Dear colleague,

Suppose the oxygen precipitates in your silicon wafer are simulated in groups of w = 100 consecutive sizes, where the size n is the number of oxygen atoms in a precipitate. For each group the solver keeps two quantities: the number density N of precipitates and their mean size m. How do the densities at the two edges of a group respond when the mean, the number or the group width is changed, and which change makes one of them negative?

The edges matter because groups exchange precipitates there. If precipitates gain or lose one oxygen atom at a time, the flux into the next larger group is g f₂, and the flux into the next smaller group is e f₁. Here f₁ and f₂ are the densities at the smallest and largest size of the group, and g and e are the positive attachment and emission rates at these sizes. I hold g and e fixed, so each flux changes by the same percentage as its edge density.

THE RECONSTRUCTION

Let c be the centre of the group and x = n − c. Then x runs in unit steps from −(w − 1)/2 to (w − 1)/2, with w > 1, and

Σx = 0,  Σx² = w(w² − 1)/12.

Take a straight line, f(n) = A + Bx. Preserving the number gives wA = N. Preserving the oxygen atoms gives BΣx² = N(m − c). Hence

f(n) = N/w + 12N(m − c)(n − c)/[w(w² − 1)].

With d = m − c, the edge densities are

f₁ = (N/w)[1 − 6d/(w + 1)],  f₂ = (N/w)[1 + 6d/(w + 1)].

A straight line has its minimum at an end. For N > 0 the distribution is therefore nonnegative at every size if and only if

|m − c| ≤ (w + 1)/6.

THE STARTING STATE

Let the group hold sizes 1001 to 1100, so that c = 1050.5. As a model state I take an assumed density N = 2 × 10¹⁰ cm⁻³ and an assumed mean size m = 1062.5. The offset is d = 12 atoms and the positivity limit is 16.83 atoms. The edge densities are f₁ = 5.74 × 10⁷ cm⁻³ and f₂ = 3.43 × 10⁸ cm⁻³. Each change below starts again from this state.

CHANGE 1: THE MEAN SIZE RISES BY 3 ATOMS, N FIXED

Reasoning. The line must tilt further towards large sizes, while its value at the centre stays at N/w. The upper edge gains exactly what the lower edge loses. Since f₁ starts smaller than f₂, its relative change is larger.

Calculation. A shift δ of the mean changes the edges by ∓6Nδ/[w(w + 1)], which here is 3.56 × 10⁷ cm⁻³ in magnitude. The upper density rises by 10.4 % and the lower one falls by 62.1 %. The distribution is still nonnegative. From the starting state, the mean can rise by 4.83 atoms before f₁ reaches zero.

CHANGE 2: THE NUMBER DOUBLES, MEAN SIZE FIXED

Reasoning. Twice as many precipitates with the same mean also hold twice as many oxygen atoms. Both constraints scale together, so the shape of the line cannot change.

Calculation. N is a common factor of f(n). Both edge densities double, to 1.15 × 10⁸ and 6.85 × 10⁸ cm⁻³. The limit on |m − c| does not contain N and stays at 16.83 atoms.

CHANGE 3: THE NUMBER RISES BY 1 %, OXYGEN CONTENT FIXED

This is what happens when a numerical error enters the number equation but not the atom balance.

Reasoning. One might expect both edges to rise slightly. But the same oxygen is now shared among more precipitates, so the mean must fall. It falls by 10.5 atoms, more than half the positivity limit. The line tilts back: f₂ should drop although there are more precipitates, and f₁ should rise strongly.

Calculation. Write M = Nm for the oxygen held by the group. At fixed M the edge densities are linear in N, and a change ΔN gives

Δf₁ = (ΔN/w)[1 + 6c/(w + 1)],
Δf₂ = (ΔN/w)[1 − 6c/(w + 1)].

The ratio 6c/(w + 1) is 62.4, so the tilt outweighs the direct gain in number. The upper density falls by 35.8 %, and the lower one becomes 3.21 times its starting value.

The opposite error is the dangerous one. If N falls by 1 % at fixed M, the offset grows to 22.7 atoms and f₁ becomes −6.94 × 10⁷ cm⁻³. The emission flux e f₁ is then negative: a term that should remove precipitates from the group adds them. Setting f₁ = 0 gives the largest tolerable relative loss of number,

1 − m/[c + (w + 1)/6],

which is 0.453 % in this state.

The lower edge density f₁ falls steadily as precipitates are lost and turns negative beyond a loss of 0.453 %, while f₂ rises and stays positive. Both are plotted against the relative change in N, with the oxygen content M held at its starting value, w = 100 and c = 1050.5.

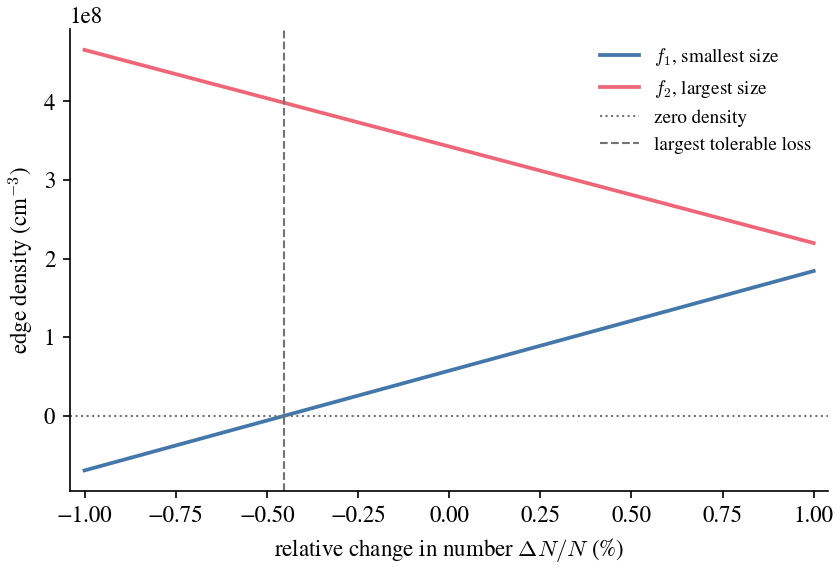

The two moments themselves remain possible. A nonnegative distribution on these sizes can have any offset up to (w − 1)/2 = 49.5 atoms in magnitude, since precipitates placed at the two end sizes alone can produce every mean between them. What fails is the straight line.

CHANGE 4: THE GROUP NARROWS TO 50 SIZES, WITH N, m AND c FIXED

Reasoning. A finer group may sound safer. Yet the same offset of the mean must now be produced with a shorter lever arm on each side of the centre. The line has to be steeper, and the permitted offset shrinks.

Calculation. The limit falls from 16.83 to 8.50 atoms, below the offset of 12 atoms. The lower edge density becomes −1.65 × 10⁸ cm⁻³, so positivity is lost. The upper one rises to 2.82 times its starting value. Part of that rise comes from the larger average N/w, and the rest from the steeper tilt.

This does not mean that refining a grid creates negative densities. Change 4 squeezes all the precipitates into fewer sizes. A refinement instead divides the original 100 sizes into two groups of w′ = w/2 and gives each its own number and mean. If these are taken from the original line, the midpoint densities of the lower and upper halves are

a = N/w ∓ Bw/4,  with B = 12Nd/[w(w² − 1)].

Each half holds w′a precipitates, and the mean lies above the centre of that half by

d′ = B(w′² − 1)/(12a).

The offsets are 4.69 atoms in the lower half and 2.21 atoms in the upper half, both inside the new limit of 8.50 atoms. This had to be so: two moments fix a straight line, so each half recovers its piece of the original line, and that line was nonnegative throughout.